\textbf{Student.} A breakdown path through a gate oxide ends on a silicon electrode, at a contact of radius $a$. The carriers cross that contact ballistically, so they leave no heat in it. Why should the contact get warm?

\textbf{Lecturer.} The carriers bring energy into the electrode and give it up there. That heat must flow away to the cold bulk, and by Fourier's law it flows down a temperature gradient. The electrode is therefore warmer beside the contact than far away. To get the size of the rise, take these premises.
\begin{enumerate}
\item The electrode fills the half-space $z>0$ outside the hemisphere $r=a$, where $r$ is the distance from the centre of the contact.
\item A steady power $P$ enters through $r=a$ as excess energy of carriers. The carriers move radially outward, spread evenly over the hemisphere, and all of $P$ relaxes in this one electrode.
\item Per unit length of path, the carriers lose the fraction $1/d$ of the excess power that they still carry. The constant $d$ is the relaxation length.
\item The released heat obeys Fourier's law with a constant, isotropic thermal conductivity $k$.
\item No heat crosses $r=a$ or the flat face $z=0$, and far from the contact the temperature is $T_0$.
\end{enumerate}
I write $\theta=T-T_0$. The contact temperature rise means $\theta(a)$, the value on the electrode side of the hemisphere.

\textbf{Student.} Premises 2 and 5 contradict each other. First a power $P$ enters through $r=a$, and then no heat crosses $r=a$.

\textbf{Lecturer.} They concern two different flows. Let $W(r)$ be the power that carriers still hold as excess energy when they pass radius $r$, and let $H(r)$ be the heat conducted outward through the same hemisphere. Premise 2 says $W(a)=P$, and premise 5 says $H(a)=0$. Energy enters with the carriers and becomes heat further out.

\textbf{Student.} Then how is the heat source distributed?

\textbf{Lecturer.} Premise 3 gives a first-order equation for $W$:
\begin{equation}
\frac{dW}{dr}=-\frac{W}{d},\qquad W(a)=P
\quad\Longrightarrow\quad W(r)=P\,e^{-(r-a)/d}.
\label{eq:W}
\end{equation}
The power lost by the carriers between $r$ and $r+dr$ is $-dW=(P/d)\,e^{-(r-a)/d}\,dr$. It is released in a hemispherical shell of volume $2\pi r^2\,dr$. Dividing the one by the other gives the power density
\begin{equation}
q(r)=\frac{P}{2\pi d}\,\frac{e^{-(r-a)/d}}{r^2},\qquad r>a .
\label{eq:q}
\end{equation}

\textbf{Student.} I would like to see that the prefactor is right. A full sphere would have $4\pi$.

\textbf{Lecturer.} The electrode is half of space, so its hemispheres have area $2\pi r^2$. Integrate the density over the electrode:
\begin{equation}
\int_a^\infty q(r)\,2\pi r^2\,dr=\frac{P}{d}\int_a^\infty e^{-(r-a)/d}\,dr=P .
\end{equation}
The factor $1/r^2$ cancels the growth of the area, and the remaining exponential integrates to $d$. The density accounts for the whole power.

\textbf{Student.} You are about to assume that $\theta$ depends on $r$ alone. The electrode has a flat face, so it isn't spherically symmetric.

\textbf{Lecturer.} I first look for a solution of that form, and then show that there is no other. If $\theta=\theta(r)$, the heat flux is radial. On the flat face the radial direction lies in the face, so no heat crosses it, as premise 5 demands.

Now suppose that two solutions exist, both smooth up to the boundary, and let $w$ be their difference. The source cancels, so $w$ obeys Laplace's equation. It has zero normal derivative on both boundaries and vanishes far away. Reflect it in the plane $z=0$. Because its normal derivative there is zero, the reflected function obeys Laplace's equation everywhere outside the full sphere $r=a$. Each of its spherical-harmonic components varies as $A\,r^{-(l+1)}$, since the other radial solution, $r^{l}$, does not vanish at infinity. The derivative at $r=a$ is $-(l+1)A\,a^{-(l+2)}$. It must be zero, so $A=0$ for each $l\ge 0$, and $w=0$.

\textbf{Student.} All right, one radial function. What equation does it satisfy?

\textbf{Lecturer.} In the steady state, the heat that leaves through radius $r$ equals the heat released between $a$ and $r$, because none enters at $a$:
\begin{equation}
H(r)=\int_a^r q(s)\,2\pi s^2\,ds=P\left[1-e^{-(r-a)/d}\right].
\label{eq:H}
\end{equation}
Compare this with (\ref{eq:W}): $H(r)+W(r)=P$ at each radius. What the carriers have lost, the heat flow has gained.

Fourier's law gives the same flow as $H=-2\pi r^2 k\,d\theta/dr$. Hence
\begin{equation}
\frac{d\theta}{dr}=-\frac{P}{2\pi k}\,\frac{1-e^{-(r-a)/d}}{r^2}.
\label{eq:slope}
\end{equation}
The slope is zero at $r=a$ and negative beyond it, so the contact surface is the hottest place in the electrode.

\textbf{Student.} And you integrate inward from infinity, where $\theta=0$?

\textbf{Lecturer.} Yes. The integral converges, because the magnitude of the slope stays below $P/(2\pi k r^2)$. At the contact it gives
\begin{equation}
\theta(a)=\frac{P}{2\pi k}\int_a^\infty\frac{1-e^{-(r-a)/d}}{r^2}\,dr .
\label{eq:integral}
\end{equation}
Integrate by parts, with $-1/r$ as the antiderivative of $1/r^2$:
\begin{equation}
\int_a^\infty\frac{1-e^{-(r-a)/d}}{r^2}\,dr
=\left[-\frac{1-e^{-(r-a)/d}}{r}\right]_a^\infty
+\frac1d\int_a^\infty\frac{e^{-(r-a)/d}}{r}\,dr .
\label{eq:parts}
\end{equation}
The bracket vanishes at both ends: at infinity because of $1/r$, and at $a$ because the numerator is zero.

In the last integral put $t=r/d$. Then $dr/r=dt/t$, the lower limit becomes $a/d$, and the exponential becomes $e^{a/d}e^{-t}$. With the exponential integral defined for $x>0$ by
\begin{equation}
E_1(x)=\int_x^\infty\frac{e^{-t}}{t}\,dt,
\end{equation}
the contact temperature rise is
\begin{equation}
\theta(a)=\frac{P}{2\pi k d}\;e^{a/d}\,E_1\!\left(\frac ad\right).
\label{eq:result}
\end{equation}

\textbf{Student.} One integration by parts could hide a wrong sign. Can you check it against the heat equation itself?

\textbf{Lecturer.} Start the same integration at a general radius $r$ instead of $a$. The boundary term no longer vanishes at the lower end, and the full profile is
\begin{equation}
\theta(r)=\frac{P}{2\pi k}\left[\frac{1-e^{-(r-a)/d}}{r}+\frac{e^{a/d}}{d}\,E_1\!\left(\frac rd\right)\right].
\label{eq:profile}
\end{equation}
Differentiate it. The first term gives
\begin{equation}
\frac{d}{dr}\,\frac{1-e^{-(r-a)/d}}{r}=-\frac{1-e^{-(r-a)/d}}{r^2}+\frac{e^{-(r-a)/d}}{r\,d}.
\end{equation}
Since $dE_1(r/d)/dr=-e^{-r/d}/r$, the second term gives $-e^{-(r-a)/d}/(r\,d)$. The two pieces with $1/(r\,d)$ cancel, and (\ref{eq:slope}) remains. Multiply that slope by $-k r^2$, differentiate once more and divide by $r^2$:
\begin{equation}
-\frac{k}{r^2}\frac{d}{dr}\left(r^2\frac{d\theta}{dr}\right)=\frac{P}{2\pi d}\,\frac{e^{-(r-a)/d}}{r^2}=q(r).
\end{equation}
This is the steady heat equation with the source (\ref{eq:q}). At $r=a$ the first term of (\ref{eq:profile}) is zero, and the second is the result (\ref{eq:result}).

\textbf{Student.} The formula still tells me little. Is there a way to see it without the integration by parts?

\textbf{Lecturer.} Build the source from thin shells. Let a shell at radius $s$ release the power $\delta P$. Between $a$ and $s$ no heat flows, since none crosses $r=a$, so the temperature there is uniform. Outside the shell the whole $\delta P$ flows outward, and the rise is $\delta P/(2\pi k r)$. By continuity at $r=s$, the contact rises by $\delta P/(2\pi k s)$.

The heat equation is linear, so the contributions add. With $\delta P=(P/d)\,e^{-(s-a)/d}\,ds$ they give
\begin{equation}
\theta(a)=\frac{P}{2\pi k}\left\langle\frac1r\right\rangle,\qquad
\left\langle f\right\rangle=\frac1d\int_a^\infty f(r)\,e^{-(r-a)/d}\,dr .
\label{eq:mean}
\end{equation}
The average is taken over the places where the power is released. Written out, it is the last term of (\ref{eq:parts}), so the two routes agree.

\textbf{Student.} Then I can skip the special function. The mean release radius is $a+d$, so I put all the heat there and get $P/[2\pi k(a+d)]$.

\textbf{Lecturer.} You have the mean radius right, since $\langle r-a\rangle=d$. But the formula needs the mean of $1/r$, and you have taken one over the mean of $r$. With $m=a+d$,
\begin{equation}
\frac1r-\left[\frac1m-\frac{r-m}{m^2}\right]=\frac{(r-m)^2}{r\,m^2}\ge 0 .
\label{eq:tangent}
\end{equation}
Average both sides. The term linear in $r-m$ drops out, and the right side has a positive average because the release radii are spread out. So your estimate is a lower bound:
\begin{equation}
\theta(a)>\frac{P}{2\pi k(a+d)} .
\label{eq:lower}
\end{equation}

\textbf{Student.} Now let the relaxation length be very short. Your formula contains $e^{a/d}$, which explodes. The power density at the contact, $P/(2\pi a^2 d)$, explodes too. Surely the temperature does the same.

\textbf{Lecturer.} It stays finite. In the definition of $E_1(x)$ put $t=x+s$, which takes out a factor $e^{-x}$. With $x=a/d$ the result becomes
\begin{equation}
\theta(a)=\frac{P}{2\pi k a}\,F\!\left(\frac ad\right),\qquad
F(x)=x\,e^{x}E_1(x)=\int_0^\infty\frac{e^{-s}}{1+s/x}\,ds .
\label{eq:F}
\end{equation}
The growing exponential has cancelled. The denominator exceeds 1 for $s>0$, so $F(x)<1$, and
\begin{equation}
\theta(a)<\frac{P}{2\pi k a}
\label{eq:cap}
\end{equation}
for each positive $d$. The density grows as $1/d$, but the layer that holds most of the heat shrinks in proportion to $d$. The heat that must be carried away remains $P$.

\textbf{Student.} A ceiling isn't yet a limit. How close does the rise come to it?

\textbf{Lecturer.} For $u>0$,
\begin{equation}
1-u+u^2-\frac1{1+u}=\frac{u^3}{1+u}>0 .
\end{equation}
Set $u=s/x$, multiply by $e^{-s}$ and integrate over $s$. The integrals of $s\,e^{-s}$ and $s^2e^{-s}$ are 1 and 2, which gives an upper bound on $F$. Your estimate (\ref{eq:lower}) supplies the lower one. Together they read
\begin{equation}
\frac{1}{1+d/a}<F\!\left(\frac ad\right)<1-\frac da+2\left(\frac da\right)^2 .
\label{eq:bounds}
\end{equation}
Both sides tend to 1 as $d/a\to0$, so
\begin{equation}
\lim_{d\to0}\theta(a)=\frac{P}{2\pi k a}.
\label{eq:limit}
\end{equation}
Both sides also start as $1-d/a$. The leading correction for a short relaxation length is therefore a reduction by the fraction $d/a$.

\textbf{Student.} I have one more objection. For each $d>0$ the slope at $r=a$ is zero. In the limit the profile outside is $P/(2\pi k r)$, and its slope at $a$ is $-P/(2\pi k a^2)$. Zero doesn't tend to that.

\textbf{Lecturer.} The slope at the point $r=a$ does stay zero. At a fixed $r>a$, however, the exponential in (\ref{eq:slope}) vanishes as $d\to0$, and the slope tends to $-P/(2\pi k r^2)$. The transition takes place in a layer whose thickness scales with $d$. What matters for $\theta(a)$ is how much temperature that layer withholds:
\begin{equation}
\frac{P}{2\pi k a}-\theta(a)=\frac{P}{2\pi k}\int_a^\infty\frac{e^{-(r-a)/d}}{r^2}\,dr<\frac{P\,d}{2\pi k a^2}.
\end{equation}
The inequality follows from $1/r^2<1/a^2$ for $r>a$. The withheld part vanishes with $d$, so the temperature converges although the slope at that one point does not.

\textbf{Student.} Give me numbers for a contact on silicon.

\textbf{Lecturer.} Take a contact radius $a=$ 5 nm, a steady current of 0.02 mA and a bias of 2 V that falls entirely across the contact. All the electrical power relaxes in the one electrode, so $P=$ 0.040 mW. For silicon I use the compiled thermal conductivity $k=$ 130 W\,m$^{-1}$\,K$^{-1}$ (Ioffe Institute, temperature not stated). The relaxation length $d=$ 25 nm is an assumed parameter, so the temperature rise below belongs to the model.

Then $a/d=$ 0.20. The ceiling (\ref{eq:cap}) is
\begin{equation}
\frac{P}{2\pi k a}=\mbox{9.794 K},
\end{equation}
the factor is $F(a/d)=$ 0.2987, and the contact temperature rise is
\begin{equation}
\theta(a)=\frac{P}{2\pi k d}\,e^{a/d}E_1\!\left(\frac ad\right)=\mbox{2.925 K}.
\end{equation}

\textbf{Student.} And my estimate, with all the heat at $a+d$?

\textbf{Lecturer.} It gives 1.632 K, below the result as (\ref{eq:lower}) requires. The ceiling lies above the result, so the two bounds enclose it.

\textbf{Student.} But you assumed $d$. What if it is shorter?

\textbf{Lecturer.} The integrand of $F$ in (\ref{eq:F}) increases with $x$ for each $s>0$, so the rise grows as $d$ shrinks. With the other inputs fixed, any shorter relaxation length gives a rise between 2.925 K and the ceiling of 9.794 K. A shorter $d$ can thus add at most 6.87 K in this model.

The relaxation length $d$ is varied in the plot, which shows the contact temperature rise $\theta(a)$ and your estimate with all the heat at $a+d$, for fixed $a=$ 5 nm, $P=$ 0.040 mW and $k=$ 130 W\,m$^{-1}$\,K$^{-1}$. As $d$ shrinks, both curves climb towards the ceiling, and your estimate stays below $\theta(a)$ throughout.

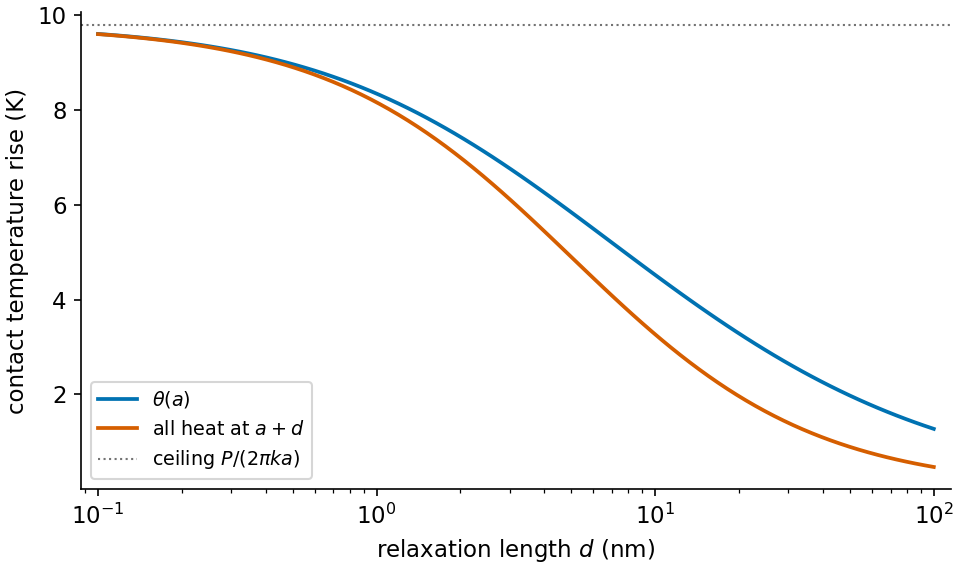

